## Worked problem: cohesive-zone length and element size for a crack in an epoxy underfill

### Problem

A mode I crack in an epoxy underfill is to be represented by a row of cohesive elements of equal length $h$ laid along its plane. The underfill is treated as a model solid that is homogeneous, isotropic, linear elastic, free of residual stress and in plane strain. The load rises slowly and monotonically.

All inelastic response is assigned to the crack plane through the following cohesive law. The plane stays closed while the normal stress on it is below the cohesive strength $S$. Once it opens, the faces pull on each other with the constant traction $S$ until their separation $\delta$ reaches a critical value $\delta_c$, beyond which they are free of traction. The toughness is the work of separation per unit area of the plane,

$$G_c=S\,\delta_c . \tag{1}$$

A model weak dielectric that obeys the same premises serves for comparison. All parameters in the table are assumed, and the results belong to these two models.

| Assumed parameter | Model underfill | Model dielectric |
|---|---|---|
| Young's modulus $E$ (GPa) | 8 | 10 |
| Poisson's ratio $\nu$ | 0.3 | 0.25 |
| Cohesive strength $S$ (MPa) | 100 | 100 |
| Toughness $G_c$ (J/m²) | 50 | 3 |

**(a)** Derive the length $l_c$ of the cohesive zone at the onset of crack growth under small-scale yielding, and evaluate it for the underfill.

**(b)** The zone is to span at least $N$ = 5 elements at the onset of growth. For each solid, find the largest admissible element and the number of elements along a crack path of length $L$ = 1 mm.

**(c)** A package-scale mesh has elements of length $h_0$ = 40 µm. Suppose that the first element ahead of a sharp crack opens when the elastic crack-tip stress, averaged over that element, reaches $S$. At what energy release rate does it open in the underfill?

**(d)** Find the reduced strength that makes the underfill zone span $N$ elements of the package-scale mesh at unchanged toughness. For an internal crack of half-length $a$ = 250 µm in an unbounded body under remote tension, find how this substitution changes the stress at which growth begins.

### Solution

#### Conventions

The crack lies in the plane $y=0$, tension is positive, and $\delta$ is the full separation of the two faces. The plane-strain modulus is $E'=E/(1-\nu^2)$. Irwin's relation connects the applied stress intensity factor $K$ with the energy release rate, $G=K^2/E'$.

We use Westergaard's representation of a symmetric plane elastic field with no shear traction on $y=0$. The field is generated by a function $Z(z)$ of $z=x+iy$ that is analytic off the crack. On the crack plane,

$$\sigma_{yy}=\operatorname{Re}Z(x+i0),\qquad \frac{d\delta}{dx}=\frac{4}{E'}\operatorname{Im}Z(x+i0). \tag{2}$$

Small-scale yielding is the limit in which the zone is short compared with the crack and with the distance to any boundary. The crack is then semi-infinite, and the load enters through the condition $Z\to K/\sqrt{2\pi z}$ far from the tip. We put the leading edge of the zone at $x=0$. The zone of length $l$ occupies $-l<x<0$, the free faces occupy $x<-l$, and $s=-x$ is the distance behind the leading edge. The functions $\sqrt z$ and $\arctan$ take their principal branches.

#### (a) Length of the zone

**Superposition.** A pair of line forces, each of magnitude $P$ per unit thickness, that pushes the faces apart at a distance $t$ behind the leading edge has the Westergaard function

$$Z_P(z)=\frac{P}{\pi}\,\frac{\sqrt t}{\sqrt z\,(z+t)} .$$

On the faces $\sqrt z$ is imaginary, so the real part of $Z_P$ vanishes there except at the pole $z=-t$, which supplies a concentrated normal traction $-P$. At large distance $Z_P$ falls as $z^{-3/2}$ and leaves the applied $K$ unchanged.

The cohesive traction closes the crack, so each strip $dt$ of the zone acts as a pair with $P=-S\,dt$. Adding these pairs to the applied field gives

$$Z(z)=\frac{K}{\sqrt{2\pi z}}-\frac{S}{\pi\sqrt z}\int_0^l\frac{\sqrt t}{z+t}\,dt .$$

With the substitution $t=w^2$ the integral becomes $2\sqrt l-2\sqrt z\,\arctan\sqrt{l/z}$, and therefore

$$Z(z)=\frac{K-S\sqrt{8l/\pi}}{\sqrt{2\pi z}}+\frac{2S}{\pi}\arctan\sqrt{\frac lz}. \tag{3}$$

**Removal of the singularity.** A positive numerator in the first term would give an unbounded tension ahead of the zone, which the cohesive law forbids. A negative one would, by Eq. (2), make the faces overlap just behind the leading edge. The numerator must vanish, and this fixes the length:

$$l=\frac{\pi}{8}\left(\frac KS\right)^2=\frac{\pi}{8}\,\frac{E'G}{S^2}. \tag{4}$$

The stress ahead of the zone is then $\sigma_{yy}=(2S/\pi)\arctan\sqrt{l/x}$. It equals $S$ at $x=0$, decreases with $x$, and approaches $K/\sqrt{2\pi x}$ for $x\gg l$.

**Opening of the zone.** On the upper face the argument of the arctangent tends to $-i/u$, with $u=\sqrt{s/l}$, from the side of positive real part. The boundary values are

$$\arctan\left(-\frac iu\right)=\begin{cases}\dfrac{\pi}{2}-i\operatorname{artanh}u, & 0<u<1,\\ -i\operatorname{artanh}(1/u), & u>1.\end{cases} \tag{5}$$

The traction is thus $S$ inside the zone and zero behind it, as required. Within the zone, Eq. (2) gives

$$\frac{d\delta}{ds}=\frac{8S}{\pi E'}\operatorname{artanh}\sqrt{\frac sl}.$$

Integrating from $\delta=0$ at the leading edge, with $\xi=s/l$, we obtain

$$\delta=\frac{8Sl}{\pi E'}\left[\sqrt\xi-(1-\xi)\operatorname{artanh}\sqrt\xi\right]. \tag{6}$$

The bracket rises from 0 to 1 across the zone. The opening at the trailing edge is therefore $\delta_t=8Sl/(\pi E')$, which by Eq. (4) equals $G/S$.

**Onset of growth.** The crack advances when $\delta_t=\delta_c$, and by Eq. (1) this happens at $G=G_c$. The zone then has the length

$$\boxed{\,l_c=\frac{\pi}{8}\,\frac{E'G_c}{S^2}\,} \tag{7}$$

**Numbers.** It is convenient to work in megapascals and micrometres, since 1 J/m² = 1 MPa·µm. The underfill has $E'$ = 8791 MPa, so

$$l_c=\frac{\pi}{8}\,\frac{(8791\ \text{MPa})\,(50\ \text{MPa}\cdot\mu\text{m})}{(100\ \text{MPa})^2}=17.3\ \mu\text{m}.$$

The critical opening is $\delta_c=G_c/S$ = 500 nm, and the critical stress intensity factor is $K_c=\sqrt{E'G_c}$ = 0.663 MPa·m$^{1/2}$.

#### (b) The mesh limit

A zone of length $l_c$ spans $l_c/h$ element lengths. Requiring this number to be at least $N$ gives

$$\boxed{\,h\le h_{\max}=\frac{l_c}{N}=\frac{\pi}{8N}\,\frac{E'G_c}{S^2}\,} \tag{8}$$

The choice of $N$ also sets a resolution in energy. By Eqs. (4) and (7), the zone grows in proportion to the load measure $G$, as $l=l_c\,G/G_c$. Lengthening it by one element corresponds to the increment

$$\Delta G=G_c\,\frac{h}{l_c}\le\frac{G_c}{N}.$$

For the underfill,

$$h_{\max}=\frac{17.3\ \mu\text{m}}{5}=3.45\ \mu\text{m},$$

and one element of this length corresponds to $\Delta G$ = 10 J/m². With a node at the leading edge, Eq. (6) gives the openings that the nodes of this mesh have to represent at the onset of growth:

| $s/l_c$ | 0 | 1/5 | 2/5 | 3/5 | 4/5 | 1 |
|---|---|---|---|---|---|---|
| $\delta$ (nm) | 0 | 31 | 93 | 181 | 303 | 500 |

The number of elements along the path is $L/h_{\max}$, rounded up. The same steps applied to both solids give:

| Quantity | Model underfill | Model dielectric |
|---|---|---|
| $E'$ (GPa) | 8.79 | 10.7 |
| $\delta_c$ (nm) | 500 | 30 |
| $l_c$ (µm) | 17.3 | 1.26 |
| $h_{\max}$ (µm) | 3.45 | 0.251 |
| Elements along $L$ | 290 | 3979 |

The dielectric needs elements smaller by a factor of 13.7. Because the two strengths are equal, this factor is the ratio of the products $E'G_c$. Equation (8) separates two meanings of "weak": a lower toughness at fixed strength shortens the zone and tightens the limit, whereas a lower strength at fixed toughness lengthens the zone and relaxes it.

#### (c) The package-scale mesh

Before the first element opens, the crack is sharp and the stress ahead of it is $K/\sqrt{2\pi x}$. Its mean over an element of length $h$ is

$$\bar\sigma=\frac1h\int_0^h\frac{K\,dx}{\sqrt{2\pi x}}=K\sqrt{\frac{2}{\pi h}} .$$

Setting $\bar\sigma=S$, and using Irwin's relation and Eq. (7), we find that the element opens at

$$G_{\text{open}}=\frac{\pi S^2h}{2E'}=\frac{\pi^2}{16}\,\frac{h}{l_c}\,G_c . \tag{9}$$

This exceeds $G_c$ when $h>16\,l_c/\pi^2$, which is 28.0 µm for the underfill. For the package-scale mesh,

$$G_{\text{open}}=\frac{\pi\,(100\ \text{MPa})^2\,(40\ \mu\text{m})}{2\,(8791\ \text{MPa})}=71.5\ \text{J/m}^2 .$$

Under the stated opening rule, the first element is still closed when the applied $G$ reaches the toughness. The crack cannot advance until $G$ is at least 1.43 times $G_c$, a threshold that is proportional to the element length and independent of the toughness assigned to the element.

#### (d) Reduced strength and a finite crack

Solving $l_c=Nh_0$ for the strength at fixed $G_c$ gives

$$S_r=\sqrt{\frac{\pi E'G_c}{8Nh_0}}=S\sqrt{\frac{h_{\max}}{h_0}}=29.4\ \text{MPa}.$$

By Eq. (1) the critical opening rises to 1700 nm. Under small-scale yielding the growth condition $G=G_c$ is unaffected. The zone length of Eq. (7) is now 200 µm, however, against a crack half-length of 250 µm, so we solve the finite crack without taking that limit.

**The finite crack.** Let the free faces occupy $|x|<a$ and the two zones $a<|x|<c$. Consider

$$Z(z)=\frac{2S}{\pi}\arctan\left[\frac za\sqrt{\frac{c^2-a^2}{z^2-c^2}}\,\right],$$

with the branch for which $\sqrt{z^2-c^2}\to z$ at large distance. On the upper face, for $0<x<c$, the argument is again $-i/u$, now with

$$u=\frac ax\sqrt{\frac{c^2-x^2}{c^2-a^2}} .$$

Since $u<1$ in the zone and $u>1$ on the free face, Eq. (5) shows that the tractions are $S$ and zero, respectively. The function is also bounded at $z=\pm c$. Its value at infinity must equal the remote tension $\sigma$, which gives

$$\sigma=\frac{2S}{\pi}\arccos\frac ac . \tag{10}$$

The remote field of this function is equibiaxial. Subtracting a uniform stress $\sigma_{xx}=\sigma$ makes it uniaxial and changes neither the tractions on the crack plane nor the opening.

By Eqs. (2) and (5), the opening at $x=a$ is $8S/(\pi E')$ times the integral of $\operatorname{artanh}u$ over the zone. We invert the definition of $u$ to get $x(u)=ac/\sqrt{a^2+(c^2-a^2)u^2}$ and integrate by parts:

$$\int_a^c\operatorname{artanh}u\,dx=\int_0^1\frac{x(u)-a}{1-u^2}\,du=a\left[\operatorname{artanh}\frac{u\,x(u)}{a}-\operatorname{artanh}u\right]_0^{u\to1}=a\ln\frac ca .$$

Hence $\delta_t=(8Sa/\pi E')\ln(c/a)$. Setting $\delta_t=G_c/S$ gives $\ln(c/a)=\lambda$, where $\lambda=l_c/a$ and $l_c$ is the length defined by Eq. (7). The zone length and the remote stress at the onset of growth are

$$c-a=a\left(e^{\lambda}-1\right),\qquad \sigma_c=\frac{2S}{\pi}\arccos e^{-\lambda}. \tag{11}$$

A sharp crack has $K=\sigma\sqrt{\pi a}$ and begins to grow at $\sigma_0=\sqrt{E'G_c/(\pi a)}$ = 23.7 MPa, whatever the strength. Equation (7) allows this to be written as $\sigma_0=(2S/\pi)\sqrt{2\lambda}$, so that

$$\frac{\sigma_c}{\sigma_0}=\frac{\arccos e^{-\lambda}}{\sqrt{2\lambda}} . \tag{12}$$

As $\lambda\to0$ this ratio tends to 1 and $c-a$ tends to $l_c$, which recovers small-scale yielding. Because $e^\lambda-1>\lambda$, the zone of the finite crack is longer than $l_c$, and a mesh that satisfies Eq. (8) places at least $N$ element lengths in it.

**Numbers.** Equations (11) and (12) give, for the underfill:

| Quantity | Original strength | Reduced strength |
|---|---|---|
| Strength (MPa) | 100 | 29.4 |
| $\lambda=l_c/a$ | 0.0690 | 0.800 |
| Zone length $c-a$ (µm) | 17.9 | 306 |
| Growth stress $\sigma_c$ (MPa) | 23.4 | 20.7 |
| $\sigma_c/\sigma_0$ | 0.989 | 0.873 |

With the original strength, the zone is 3.5 % longer than Eq. (7) predicts, and the growth stress lies 1.1 % below the sharp-crack value. These are the errors of the small-scale-yielding premise for this crack.

The plot below shows the growth stress $\sigma_c$ of Eq. (11) against the crack half-length for the original strength of 100 MPa and the reduced strength of 29.4 MPa, with $E'$ and $G_c$ of the underfill held fixed. Each curve approaches the sharp-crack value $\sigma_0$ for $a\gg l_c$ and levels off at its own strength for $a\ll l_c$. The substitution is therefore harmless for long cracks, but the two curves have already separated at $a$ = 250 µm, and the gap widens for shorter cracks.

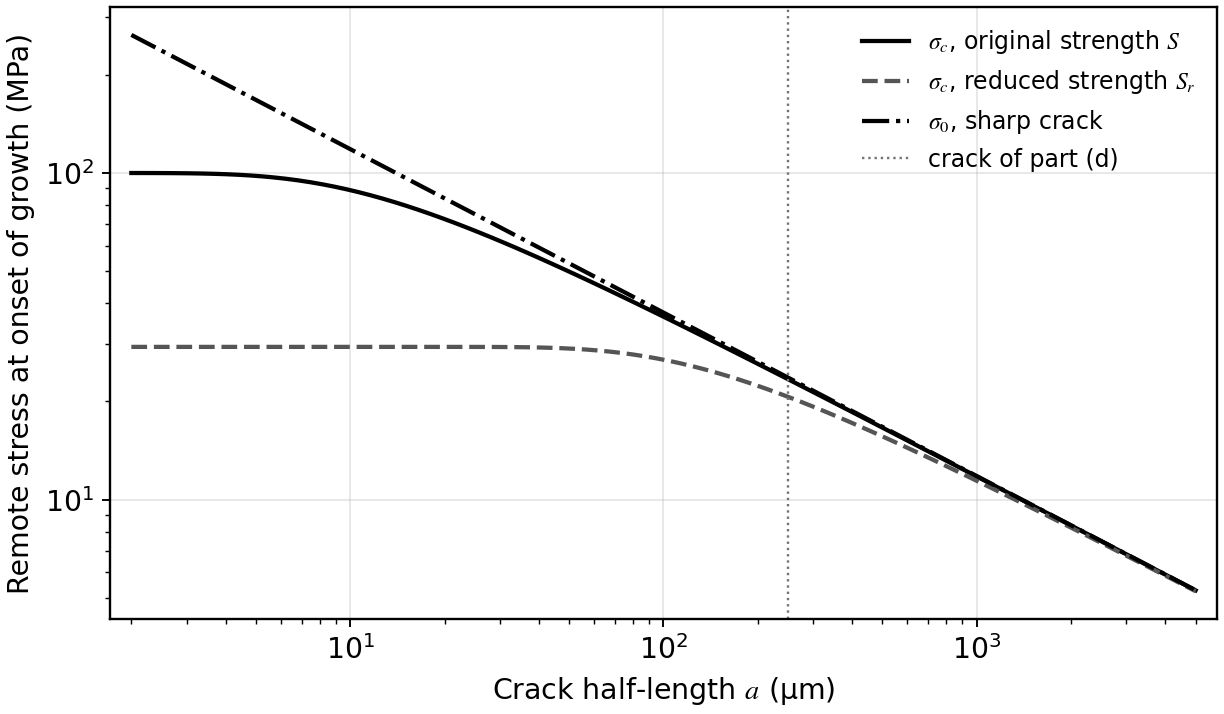

Resolving the zone of the model underfill with 5 elements therefore requires $h\le$ 3.45 µm. Keeping elements of 40 µm and lowering the strength to 29.4 MPa meets the same element count, but it lowers the stress at which this crack begins to grow by 12 %.